# The Floquet–Magnus Hamiltonian and its dependence on the starting time

## 1. Premises and result

A system driven with period $T$ and sampled at the times $t_0, t_0+T, t_0+2T,\dots$ moves from one sample to the next as if its Hamiltonian were constant. This constant operator, the Floquet–Magnus Hamiltonian $H_F[t_0]$, depends on the point of the cycle at which the sampling starts. We calculate it through first order in $1/\omega$, where $\omega=2\pi/T$, from three premises.

- **P1.** The state space has finite dimension, and $H(t)$ is Hermitian with $H(t+T)=H(t)$.
- **P2.** $H(t)$ is piecewise continuously differentiable, with a finite number of finite jumps per period. This admits rectangular pulses.
- **P3.** When $\omega$ is varied, $H$ remains the same function of the phase $\omega t$. Amplitudes and duty cycles are held fixed.

The norm $\|X\|$ is the largest singular value of $X$. The symbol $O(\omega^{-n})$ stands for a term whose norm is at most a constant times $\omega^{-n}$ at large $\omega$, for every $t_0$. By P3 the dimensionless number

$$\epsilon=\frac{T}{\hbar}\max_t\|H(t)\|$$

is proportional to $1/\omega$. Angle brackets $\langle\cdot\rangle$ denote the average over one period. The Fourier convention is

$$H(t)=\sum_{m=-\infty}^{\infty}H_m e^{im\omega t},\qquad H_m=\langle H(t)e^{-im\omega t}\rangle,\qquad H_{-m}=H_m^\dagger. \tag{1}$$

Thus $H_0$ is the average Hamiltonian, and $V(t)=H(t)-H_0$ is the part with zero mean. By P2, $\|H_m\|$ falls at least as fast as $1/|m|$.

The propagator obeys $i\hbar\,\partial_tU(t,t_0)=H(t)U(t,t_0)$ with $U(t_0,t_0)=1$. The Floquet–Magnus Hamiltonian is defined by

$$U(t_0+T,t_0)=\exp\left(-\frac{i}{\hbar}H_F[t_0]\,T\right). \tag{2}$$

Its eigenvalues, the quasi-energies, are fixed by (2) up to multiples of $\hbar\omega$. We choose them between $-\hbar\omega/2$ and $\hbar\omega/2$. Since the drive repeats, the propagator over $n$ periods is the $n$th power of (2).

The result to be derived is

$$H_F[t_0]=e^{-iK(t_0)}H_{\rm eff}\,e^{iK(t_0)}=H_0+A+B(t_0)+O(\omega^{-2}), \tag{3}$$

with

$$A=\sum_{m>0}\frac{[H_m,H_{-m}]}{m\hbar\omega},\qquad B(t_0)=\sum_{m\ne0}\frac{[H_0,H_m]}{m\hbar\omega}\,e^{im\omega t_0}. \tag{4}$$

The effective Hamiltonian $H_{\rm eff}=H_0+A+O(\omega^{-2})$ does not contain $t_0$. The kick operator $K(t)$ is Hermitian, dimensionless and periodic, and $K=K_1+O(\omega^{-2})$ with

$$K_1(t)=\sum_{m\ne0}\frac{H_m\,e^{im\omega t}}{im\hbar\omega}. \tag{5}$$

The sums in (4) and (5) converge absolutely, because their terms fall at least as $1/m^2$. Each term of $A$ is Hermitian. In $B$ and $K_1$ the terms $m$ and $-m$ are adjoints of each other, so these operators are Hermitian too.

## 2. First derivation: the logarithm of the one-period propagator

This route integrates the Schrödinger equation over one period and solves (2) for $H_F$.

### Step 1. Iterate the equation of motion

In integral form the equation of motion is

$$U(t,t_0)=1-\frac{i}{\hbar}\int_{t_0}^{t}H(t_1)\,U(t_1,t_0)\,dt_1 .$$

Substituting it into itself repeatedly gives the Dyson series $U(t_0+T,t_0)=1+U_1+U_2+\dots$, where $U_n$ contains $n$ factors of $H$ with later times on the left:

$$U_1=-\frac{i}{\hbar}\int_{t_0}^{t_0+T}H(t_1)\,dt_1=-\frac{iT}{\hbar}H_0,$$

$$U_2=-\frac{1}{\hbar^2}\int_{t_0}^{t_0+T}dt_1\int_{t_0}^{t_1}dt_2\,H(t_1)H(t_2).$$

The time-ordered region of the $n$th integral has volume $T^n/n!$. Hence $\|U_n\|\le\epsilon^n/n!$, and the operator $X=U(t_0+T,t_0)-1$ satisfies $\|X\|\le e^\epsilon-1$.

### Step 2. Take the logarithm

Let $\epsilon<\ln2$. Then $\|X\|<1$, and the series $\ln(1+X)=X-X^2/2+X^3/3-\dots$ converges to the principal logarithm, which is the branch chosen after (2).

Replacing every $U_n$ by its bound and every minus sign by a plus sign gives the convergent numerical series

$$-\ln(2-e^\epsilon)=\epsilon+\epsilon^2+\epsilon^3+\dots$$

The operator series therefore converges absolutely and may be sorted by the number of factors of $H$:

$$\ln U(t_0+T,t_0)=U_1+\left(U_2-\tfrac12U_1^2\right)+R,\qquad \|R\|\le-\ln(2-e^\epsilon)-\epsilon-\epsilon^2. \tag{6}$$

The product $U_1^2$ is an integral of $H(t_1)H(t_2)$ over a full square in the $(t_1,t_2)$ plane. Cut the square along its diagonal and exchange the names of the variables in the half where $t_2>t_1$. The integrand over the half $t_1>t_2$ becomes $H(t_1)H(t_2)+H(t_2)H(t_1)$. Subtracting half of it from the integrand of $U_2$ leaves half a commutator.

By (2), $H_F=(i\hbar/T)\ln U$, so

$$H_F[t_0]=H_0-\frac{i}{2\hbar T}\int_{t_0}^{t_0+T}dt_1\int_{t_0}^{t_1}dt_2\,[H(t_1),H(t_2)]+\frac{i\hbar}{T}R. \tag{7}$$

The first two terms are the beginning of the Magnus expansion. The last is of order $\hbar\epsilon^3/T$, which is $O(\omega^{-2})$.

### Step 3. Insert the Fourier series

The series (1) converges in the mean square, and by the Cauchy–Schwarz inequality the double integral is continuous under such convergence. It can thus be evaluated term by term. The second term of (7) becomes

$$-\frac{i}{2\hbar}\sum_{m,n}[H_m,H_n]\,J_{mn},\qquad J_{mn}=\frac1T\int_{t_0}^{t_0+T}dt_1\,e^{im\omega t_1}\int_{t_0}^{t_1}dt_2\,e^{in\omega t_2}.$$

For $n\ne0$ the inner integral is $(e^{in\omega t_1}-e^{in\omega t_0})/(in\omega)$. The outer integral averages an exponential over a full period, which gives zero unless its exponent vanishes:

$$J_{mn}=\frac{\delta_{m,-n}-\delta_{m,0}\,e^{in\omega t_0}}{in\omega}\qquad(n\ne0).$$

For $n=0$ the inner integral is $t_1-t_0$, and an integration by parts gives

$$J_{m0}=\frac{e^{im\omega t_0}}{im\omega}\qquad(m\ne0).$$

The term $m=n=0$ drops out because $[H_0,H_0]=0$. Three sums remain:

$$\sum_{m,n}[H_m,H_n]J_{mn}=\sum_{n\ne0}\frac{[H_{-n},H_n]}{in\omega}-\sum_{n\ne0}\frac{[H_0,H_n]\,e^{in\omega t_0}}{in\omega}+\sum_{m\ne0}\frac{[H_m,H_0]\,e^{im\omega t_0}}{im\omega}.$$

In the first sum the terms $n$ and $-n$ are equal, and together they give $2i\hbar A$. The second and third contributions are equal once a commutator is reversed, and together they give $2i\hbar B(t_0)$. Multiplication by $-i/(2\hbar)$ yields

$$H_F[t_0]=H_0+A+B(t_0)+O(\omega^{-2}),$$

which is the series in (3). The starting time has entered through the limits of integration.

### Step 4. Identify the rotation

Split the period that starts at $t_0$ as follows:

$$U(t_0+T,t_0)=U(t_0+T,T)\,U(T,0)\,U(0,t_0).$$

Periodicity makes the first factor equal to $W=U(t_0,0)$, and the last factor is $W^\dagger$. Conjugation by a unitary operator passes through every power in the logarithm series, so

$$H_F[t_0]=W\,H_F[0]\,W^\dagger. \tag{8}$$

The untruncated Hamiltonians for different starting times are unitarily equivalent and have the same quasi-energies.

To see the rotation in the series, define $K_1$ by (5) and compare with (4) term by term:

$$B(t_0)=-i[K_1(t_0),H_0]. \tag{9}$$

For any operator $Y$ that stays bounded at large $\omega$, $e^{-iK_1}Ye^{iK_1}=Y-i[K_1,Y]+O(\omega^{-2})$. Take $Y=H_0+A$ and note that $[K_1,A]$ is itself $O(\omega^{-2})$. Then

$$H_F[t_0]=e^{-iK_1(t_0)}(H_0+A)\,e^{iK_1(t_0)}+O(\omega^{-2}).$$

This is the factorised form in (3), through first order.

## 3. Second derivation: a periodic change of frame

This route looks for a moving frame in which the Hamiltonian is constant. It takes no formula from Section 2.

### Step 1. Set up the frame

Floquet's theorem states that, under P1 and P2, there is a $T$-periodic unitary operator $P(t)$ such that the substitution $\psi(t)=P(t)\chi(t)$ turns the Schrödinger equation into $i\hbar\dot\chi=H_{\rm eff}\chi$, with a constant Hermitian $H_{\rm eff}$.

In terms of the phase $\theta=\omega t$, the original equation reads $i\,d\psi/d\theta=H\psi/(\hbar\omega)$. By P3 its right side is linear in the parameter $1/\omega$. Solutions of a linear differential equation depend analytically on such a parameter, and at $1/\omega=0$ they do not move at all. For large $\omega$ we can therefore choose $P$ analytic in $1/\omega$ and equal to $1$ at $1/\omega=0$, and write

$$P(t)=e^{-iK(t)},\qquad K=K_1+K_2+\dots,\qquad H_{\rm eff}=H_{\rm eff}^{(0)}+H_{\rm eff}^{(1)}+\dots$$

Here $K_n$ is $\omega^{-n}$ times a periodic function of $\omega t$, and $H_{\rm eff}^{(n)}$ is proportional to $\omega^{-n}$. All of these are unknowns at this stage. A time derivative supplies a factor $\omega$, so $\dot K_n$ is of order $\omega^{-(n-1)}$.

The frame is not unique, since $Pe^{-iC}$ serves as well for any constant Hermitian $C$. A small $C$ shifts $K$ by $C$ to leading order. By the implicit function theorem there is then one small $C$ for which

$$\langle K\rangle=0,$$

and we adopt this as the convention.

### Step 2. Read off the dependence on the starting time

To propagate a state, enter the frame at $t_0$, evolve with the constant Hamiltonian, and leave the frame at $t$:

$$U(t,t_0)=e^{-iK(t)}\,e^{-iH_{\rm eff}(t-t_0)/\hbar}\,e^{iK(t_0)}. \tag{10}$$

At $t=t_0+T$ the two outer factors are inverses of each other, because $K$ is periodic. They can be moved into the exponent, and comparison with (2) gives

$$H_F[t_0]=e^{-iK(t_0)}H_{\rm eff}\,e^{iK(t_0)}. \tag{11}$$

The eigenvalues of $H_{\rm eff}$ stay bounded as $\omega$ grows, so at large $\omega$ they lie in the chosen interval. Equation (11) is the first equality of (3), without truncation.

### Step 3. Transform the Hamiltonian

Inserting $\psi=e^{-iK}\chi$ into the Schrödinger equation gives

$$H_{\rm eff}=e^{iK}He^{-iK}-i\hbar\,e^{iK}\frac{d}{dt}e^{-iK}.$$

The operators $K$ and $\dot K$ need not commute, so the derivative is taken with the formula for the derivative of an operator exponential:

$$e^{iK}\frac{d}{dt}e^{-iK}=-i\int_0^1e^{isK}\dot K\,e^{-isK}\,ds .$$

Expand both terms with $e^{isK}Ye^{-isK}=Y+is[K,Y]+\dots$ The integral over $s$ gives the commutator with $\dot K$ a factor $1/2$:

$$H_{\rm eff}=H+i[K,H]-\hbar\dot K-\frac{i\hbar}{2}[K,\dot K]+O(\omega^{-2}). \tag{12}$$

The left side is constant. The right side must therefore be constant at each order in $1/\omega$, and this requirement determines the unknowns.

### Step 4. Solve at order zero

The terms of (12) that do not scale with $\omega$ are

$$H_{\rm eff}^{(0)}=H_0+V(t)-\hbar\dot K_1 .$$

The derivative of a continuous periodic function averages to zero. Averaging thus gives $H_{\rm eff}^{(0)}=H_0$, and what remains is

$$\hbar\dot K_1=V(t). \tag{13}$$

So $\hbar K_1$ is the running integral of the drive with its mean removed. Integrating the Fourier series of $V$ term by term gives (5).

### Step 5. Solve at order one

The terms of (12) proportional to $1/\omega$ are

$$H_{\rm eff}^{(1)}=i[K_1,H_0+V]-\frac{i\hbar}{2}[K_1,\dot K_1]-\hbar\dot K_2 .$$

With (13) the two commutators that contain the drive combine:

$$H_{\rm eff}^{(1)}=i[K_1,H_0]+\frac i2[K_1,V]-\hbar\dot K_2 . \tag{14}$$

Average over a period. The first term vanishes because $\langle K_1\rangle=0$, and the last because $K_2$ is periodic. In the middle term the harmonic $m$ of $K_1$ pairs with the harmonic $-m$ of $V$:

$$H_{\rm eff}^{(1)}=\frac i2\langle[K_1,V]\rangle=\frac12\sum_{m\ne0}\frac{[H_m,H_{-m}]}{m\hbar\omega}=A. \tag{15}$$

The oscillating part of (14) sets $\hbar\dot K_2$ equal to a function of zero mean and of order $1/\omega$. Its integral is periodic and $O(\omega^{-2})$, as Step 1 requires.

### Step 6. Return to the original frame

Put $H_{\rm eff}=H_0+A+O(\omega^{-2})$ and $K=K_1+O(\omega^{-2})$ into (11):

$$H_F[t_0]=H_0+A-i[K_1(t_0),H_0]+O(\omega^{-2}).$$

By (5) the commutator term is

$$-i\sum_{m\ne0}\frac{[H_m,H_0]}{im\hbar\omega}\,e^{im\omega t_0}=\sum_{m\ne0}\frac{[H_0,H_m]}{m\hbar\omega}\,e^{im\omega t_0}=B(t_0).$$

This completes the second derivation of (3). Here the starting time has entered through the orientation of the frame at the moment of sampling.

## 4. The spectrum after truncation

Both routes show that the untruncated quasi-energies do not depend on $t_0$. The truncated Hamiltonian

$$M(t_0)=H_0+A+B(t_0)$$

keeps the linear term of the rotation and drops the rest, so its eigenvalues can depend on $t_0$.

Let $|a\rangle$ and $|b\rangle$ be eigenstates of $H_0$ with energies $E_a$ and $E_b$. From (9),

$$\langle a|B|b\rangle=i(E_a-E_b)\langle a|K_1|b\rangle .$$

All matrix elements of $B$ between states of equal energy vanish. It therefore shifts no level at first order, even within a degenerate group.

For a bound, consider $g(s)=e^{-isK_1}Ye^{isK_1}$. Each derivative with respect to $s$ adds a commutator with $K_1$, and unitary factors preserve the norm. Hence $\|g'\|\le2\|K_1\|\|Y\|$ and $\|g''\|\le4\|K_1\|^2\|Y\|$. Apply Taylor's theorem with a second-order remainder for $Y=H_0$ and a first-order remainder for $Y=A$:

$$\left\|e^{-iK_1}(H_0+A)e^{iK_1}-M\right\|\le2\|K_1\|^2\|H_0\|+2\|K_1\|\|A\| .$$

The rotated operator has the eigenvalues of $H_0+A$. By Weyl's inequality, the ordered eigenvalues $E_n$ of two Hermitian matrices differ by no more than the norm of their difference. Thus

$$\left|E_n(M(t_0))-E_n(H_0+A)\right|\le2\|K_1(t_0)\|^2\|H_0\|+2\|K_1(t_0)\|\|A\|=O(\omega^{-2}). \tag{16}$$

The term $B$ changes the spectrum at order $1/\omega^2$ at the earliest. By (8) or (11), any dependence on $t_0$ that it produces there is cancelled by the terms dropped from (3). Weyl's inequality applied to (3) also shows that $M(t_0)$, and with it $H_0+A$, gives the quasi-energies with an error $O(\omega^{-2})$.

## 5. What each route assumes

**Shared premises.** Both routes use P1 to P3, the Fourier convention (1) and the same branch of quasi-energies. P1 makes all norms finite. P2 makes the sums converge. P3 makes a term with $n+1$ factors of $H$ in $H_F$ scale as $\omega^{-n}$. For a pulse train, P3 means that the pulse height is fixed and the pulse area shrinks with the period.

**The logarithm route** assumes $\epsilon<\ln2$, a sufficient condition for the convergence of its series. It assumes no form for the solution and does not use Floquet's theorem. In return it supplies the explicit error bound (6). It describes the evolution over whole periods, and it reaches the factorised form through first order by recognising the commutator (9).

**The frame route** rests on Floquet's theorem and on analytic dependence on $1/\omega$. It assumes that $\omega$ is large enough for the frame to stay near the identity, without giving a numerical threshold. It supplies the untruncated factorisation (11) and, through (10), the motion between samples. Its derivatives act on $K$, which by (13) stays continuous across a pulse edge.

**The zero-mean convention** belongs to the frame route, and $H_F$ does not depend on it. Replace $K_1$ by $K_1+C$, with a constant $C$ of order $1/\omega$. The average of (14) becomes $A+i[C,H_0]$, while the rotation term becomes $B-i[C,H_0]$. Their sum is unchanged. The choice $C=-K_1(t_0)$ makes the first-order kick vanish at $t_0$ and moves all of $B(t_0)$ into the constant Hamiltonian. That is the form which the logarithm route produces directly.

## 6. Worked example: a proton pair under a four-phase pulse train

### The model

Take two protons at fixed positions in a defect of a semiconductor crystal, with a static magnetic field along $z$. Let $\mathbf I=\mathbf I_1+\mathbf I_2$ be their total spin, dimensionless, with $[I_x,I_y]=iI_z$. The model is defined by the following Hamiltonian in the frame rotating at the spin resonance frequency:

$$H(t)=\hbar D\left(I_z^2-\tfrac13\mathbf I^2\right)+\hbar\Omega\left(I_x\cos\phi(t)+I_y\sin\phi(t)\right).$$

The first term equals $\tfrac23\hbar D\,(3I_{1z}I_{2z}-\mathbf I_1\cdot\mathbf I_2)$, the part of the dipolar coupling that commutes with $I_z$. The second is a resonant drive of strength $\Omega$. Each period consists of four adjoining pulses of length $\tau=T/4$ and phases $\phi=0,\pi/2,\pi,3\pi/2$, the first starting at $t=0$.

Both terms commute with $\mathbf I^2$ and vanish on the singlet, so we work with the triplet states $|0\rangle$ and $|{\pm1}\rangle$, labelled by $I_z$. The drive averages to zero, which leaves $H_0=\hbar D(I_z^2-\tfrac23)$.

### By the logarithm route

For $t_0=0$ the double integral in (7) is $\tau^2$ times the sum of the commutators of each later piece of $H$ with each earlier piece. The drive takes the values $V_j=\hbar\Omega\,(I_x,\,I_y,\,-I_x,\,-I_y)$ for $j=1,\dots,4$.

The six commutators among the pulses add up to $-2i\hbar^2\Omega^2I_z$. Pulse $j$ is the later partner $j-1$ times and the earlier partner $4-j$ times, so the commutators with $H_0$ add up to

$$\sum_j(2j-5)[V_j,H_0]=-4\hbar\Omega\,[I_x+I_y,H_0].$$

Multiplying by $-i\tau^2/(2\hbar T)=-i\tau/(8\hbar)$ gives

$$M(0)=H_0-\hbar\delta\,I_z+\frac{i\Omega\tau}{2}[I_x+I_y,H_0],\qquad \delta=\frac{\Omega^2\tau}{4}=\frac{\pi\Omega^2}{8\omega}. \tag{17}$$

### By the frame route

Equation (13) gives $K_1=\kappa_xI_x+\kappa_yI_y$. The vector $(\kappa_x,\kappa_y)$ runs round a square of side $\Omega\tau$, one side per pulse, and the zero-mean convention centres the square on the origin. During the first pulse,

$$\kappa_x=\Omega\left(t-\frac\tau2\right),\qquad\kappa_y=-\frac{\Omega\tau}{2}.$$

The operator $e^{-iK_1}$ rotates both spins through the angle $\kappa=(\kappa_x^2+\kappa_y^2)^{1/2}$. This angle is $\Omega\tau/\sqrt2$ at a pulse edge and $\Omega\tau/2$ at a pulse centre.

In the first pulse $\tfrac i2[K_1,V]=\tfrac12\hbar\Omega\kappa_yI_z=-\hbar\delta I_z$. The other pulses follow by quarter turns about $z$ and give the same value, so (15) yields $A=-\hbar\delta I_z$. With $\{X,Y\}=XY+YX$, the rotation term is

$$B(t_0)=-i[K_1(t_0),H_0]=\hbar D\left(\kappa_y\{I_x,I_z\}-\kappa_x\{I_y,I_z\}\right). \tag{18}$$

At $t_0=0$, where $\kappa_x=\kappa_y=-\Omega\tau/2$, these terms reproduce (17).

### By the Fourier sum

The function $e^{i\phi(t)}$ has the Fourier coefficients $c_m=2(1-i)/(\pi m)$ for $m=1,-3,5,-7,\dots$, and zero for other $m$. With $I_\pm=I_x\pm iI_y$, the harmonics of the drive are $H_m=\tfrac12\hbar\Omega\,(c_mI_-+c_{-m}^*I_+)$. Using $[I_+,I_-]=2I_z$ in (4),

$$A=-\frac{\hbar\Omega^2}{2\omega}I_z\sum_{m\ne0}\frac{|c_m|^2}{m}=-\frac{4\hbar\Omega^2}{\pi^2\omega}I_z\left(1-\frac1{3^3}+\frac1{5^3}-\dots\right).$$

The series equals $\pi^3/32$, which again gives $A=-\hbar\delta I_z$.

### The levels

Write an eigenvalue as $E=\hbar(x-\tfrac23D)$. For $H_0+A$ the values of $x$ are $0$ and $D\mp\delta$. The term (18) couples $|0\rangle$ to each of $|{\pm1}\rangle$ with a matrix element of magnitude $\hbar D\kappa/\sqrt2$, so the eigenvalues of $M$ obey

$$x\left[(x-D)^2-\delta^2\right]-D^2\kappa^2(x-D)=0 .$$

For $D>0$ and large $\omega$ the lowest root is $x=-D\kappa^2+O(\omega^{-4})$. Moving the start from a pulse edge to a pulse centre therefore raises the lowest eigenvalue of $M$ by

$$\Delta E=\tfrac14\hbar D\,\Omega^2\tau^2+O(\omega^{-4}). \tag{19}$$

The order $1/\omega^2$ allowed by (16) is thus reached in this model.

For numbers we assume $D/2\pi$ = 30 kHz and $\Omega/2\pi$ = 40 kHz, so all values below belong to the model. At a repetition frequency $1/T$ of 1000 kHz each pulse lasts 250 ns. The triangle inequality gives $\epsilon\le(\tfrac23D+\Omega)T$ = 0.377, which is below $\ln2$. The frequency $\delta/2\pi$ is 628 Hz, and $\kappa$ is 0.0444 rad at a pulse edge and 0.0314 rad at a pulse centre.

The untruncated $H_F$ follows from multiplying the matrix exponentials of the constant pieces and taking the logarithm. The table lists the levels as $E/h$ in kHz, with $h=2\pi\hbar$.

| Operator | Lowest | Middle | Highest |
|---|---|---|---|
| $H_F[0]$ | -19.9605 | 9.3516 | 10.6090 |
| $H_F[\tau/2]$ | -19.9605 | 9.3516 | 10.6090 |
| $H_0+A$ | -20.0000 | 9.3717 | 10.6283 |
| $M(0)$ | -20.0591 | 9.4012 | 10.6580 |
| $M(\tau/2)$ | -20.0296 | 9.3866 | 10.6430 |

The first two rows agree, as (8) requires. The largest difference between a level of $M(0)$ and the corresponding level of $H_0+A$ is 59.1 Hz, within the bound of 135 Hz from (16).

The plot below follows the lowest level as the starting time moves through the first pulse, at $1/T$ = 1000 kHz, $D/2\pi$ = 30 kHz and $\Omega/2\pi$ = 40 kHz; the other three pulses repeat the same pattern. The levels of the untruncated $H_F[t_0]$ and of $H_0+A$ do not depend on $t_0$. The level of $M(t_0)$ lies below that of $H_0+A$ by about $\hbar D\kappa^2$, so it is lowest at the pulse edges and rises by 29.5 Hz at the pulse centre, a variation produced entirely by the truncation.

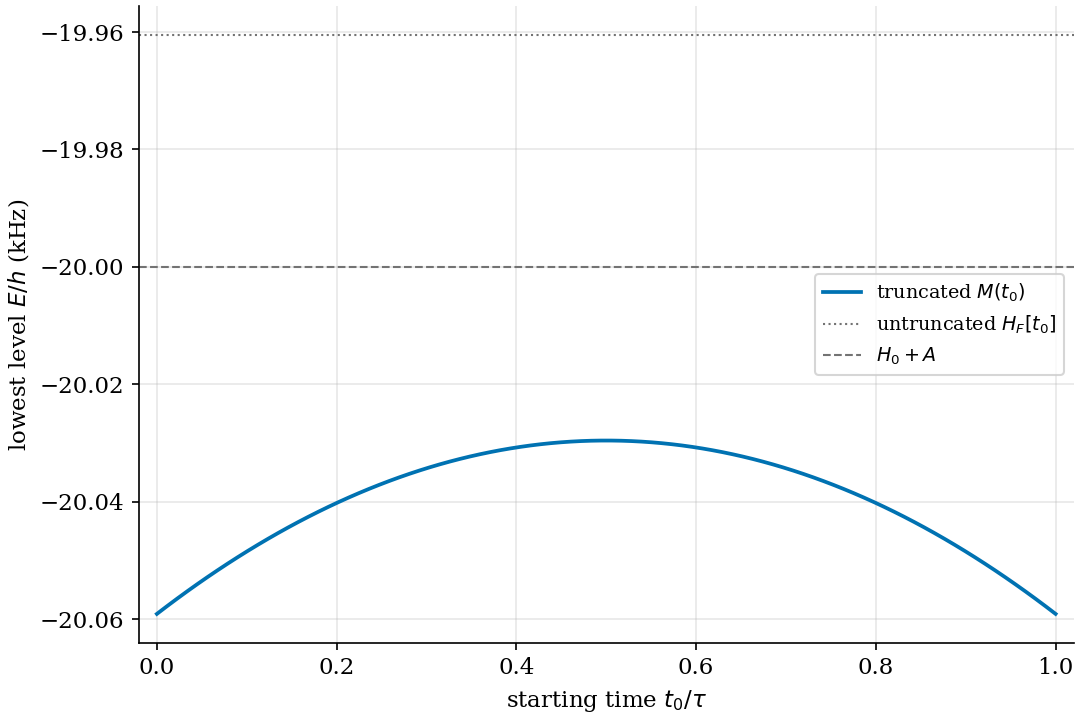

The next table varies the repetition frequency at fixed $D$ and $\Omega$. The norms and $\Delta E$ are divided by $h$ and given in Hz.

| $1/T$ in kHz | $\lVert H_F[0]-H_0-A\rVert$ | $\lVert H_F[0]-M(0)\rVert$ | $\Delta E$ from $M$ | $\Delta E$ from (19) |
|---|---|---|---|---|
| 1000 | 1340 | 98.8 | 29.5 | 29.6 |
| 2000 | 669 | 24.7 | 7.40 | 7.40 |
| 4000 | 334 | 6.17 | 1.85 | 1.85 |

Without $B$, doubling the frequency divides the error of the operator by about two. With $B$, it divides that error by about four, and it does the same to $\Delta E$.

### The eigenvectors

The lowest level of $H_0+A$ is separated from the others by a gap that stays finite at large $\omega$, so the lowest eigenstate of $H_{\rm eff}$ is $|0\rangle+O(\omega^{-2})$. By (11) the lowest eigenstate of $H_F[t_0]$ is this state rotated by $e^{-iK(t_0)}$. A rotation through $\kappa$ about an axis in the $xy$ plane leaves the amplitude $\cos\kappa$ in $|0\rangle$. The weight in $|{\pm1}\rangle$ is therefore $\kappa^2$ to leading order.

For a start at a pulse edge, the untruncated propagator gives a weight of 0.00198, against $\kappa^2$ = 0.00197. For a start at a pulse centre it gives 9.89 × 10⁻⁴, against 9.87 × 10⁻⁴. Delaying the sampling by half a pulse thus reduces this weight by a factor of about two and leaves the quasi-energies unchanged.